# Finding the hopping from a singlet-triplet splitting

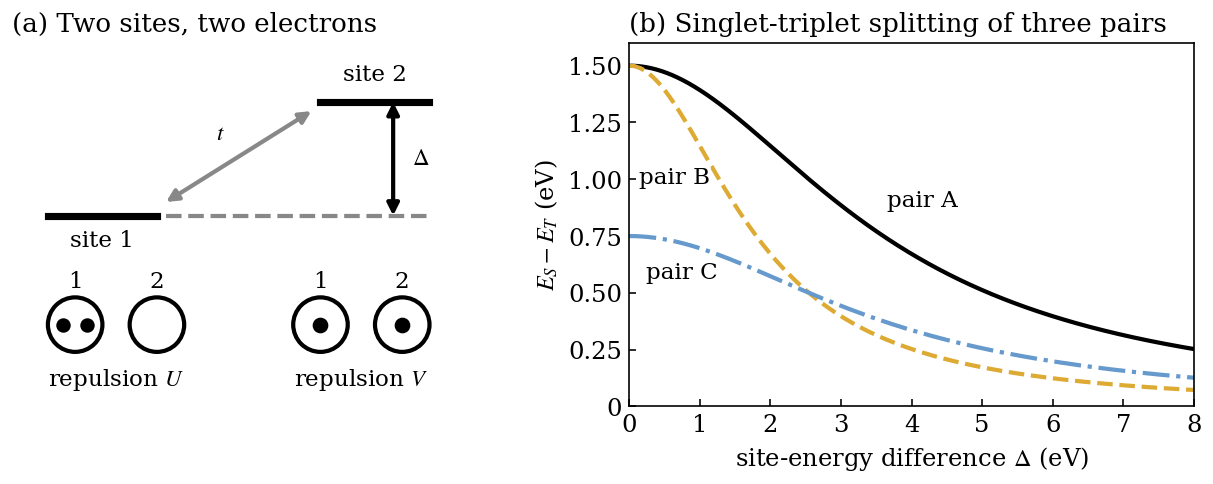

An optically excited point defect often holds two unpaired electrons in two orbitals. The energy that is easy to compute, that of a single determinant with one spin up and one down, lies midway between singlet and triplet when the orbitals are orthogonal and the core is closed. The singlet is then higher by half the splitting $E_S-E_T$. To know how this correction changes from one host or defect to the next, you need the parameters behind it.

Panel (b) shows the splitting in a two-site model, with the hopping $t$ and the repulsions $U$ and $V$ fixed along each curve. $E_S$ is the energy of the open-shell singlet alone, without mixing with closed-shell configurations.

The drawings at the bottom of panel (a) explain the shape. The triplet always has one electron on each site. The singlet also contains configurations with both electrons on one site, and each of these costs $U$ instead of $V$. If their total weight is $p$, then

$$E_S-E_T=p\,(U-V),\qquad p=\frac{4t^2}{\Delta^2+4t^2}.$$

At $\Delta=0$, $p=1$ for any nonzero hopping. The left end of a curve therefore gives $U-V$ and says nothing about $t$. The hopping sits in the width: the splitting has fallen to half its starting value at $\Delta=2t$.

Apply this to pairs A and C, halving each curve from its own starting height. Both points lie at the same $\Delta$, so the two pairs share one hopping, which you can read off the axis. They differ only in repulsion.

Now look at where the curves of B and C cross. A calculation at that single $\Delta$ would give both pairs the same splitting and the same correction, yet their parameters differ. The slopes separate them: B falls more steeply, because less of its singlet's weight is still in doubly occupied sites.

In a real host, $\Delta=0$ may be out of reach. Two points are enough if $t$ and $U-V$ stay fixed between them, since

$$\frac{1}{E_S-E_T}=\frac{1}{U-V}+\frac{\Delta^2}{4t^2(U-V)}$$

is a straight line in $\Delta^2$. For pair B, I read 0.67 eV at $\Delta=2$ eV and 0.25 eV at 4 eV. The inverses are 1.49 and 4.00 eV⁻¹, so the slope is $2.51/12=0.209$ eV⁻³ and the intercept 0.65 eV⁻¹. Intercept over slope is $4t^2\approx3.1$ eV², hence $t\approx0.9$ eV. The half-height of the dashed curve provides an independent check.

Choose at least one point well inside the shoulder. Far out in the tail, where $\Delta\gg2t$, the splitting depends only on the product $t^2(U-V)$, and a weak hopping with strong repulsion looks like the reverse.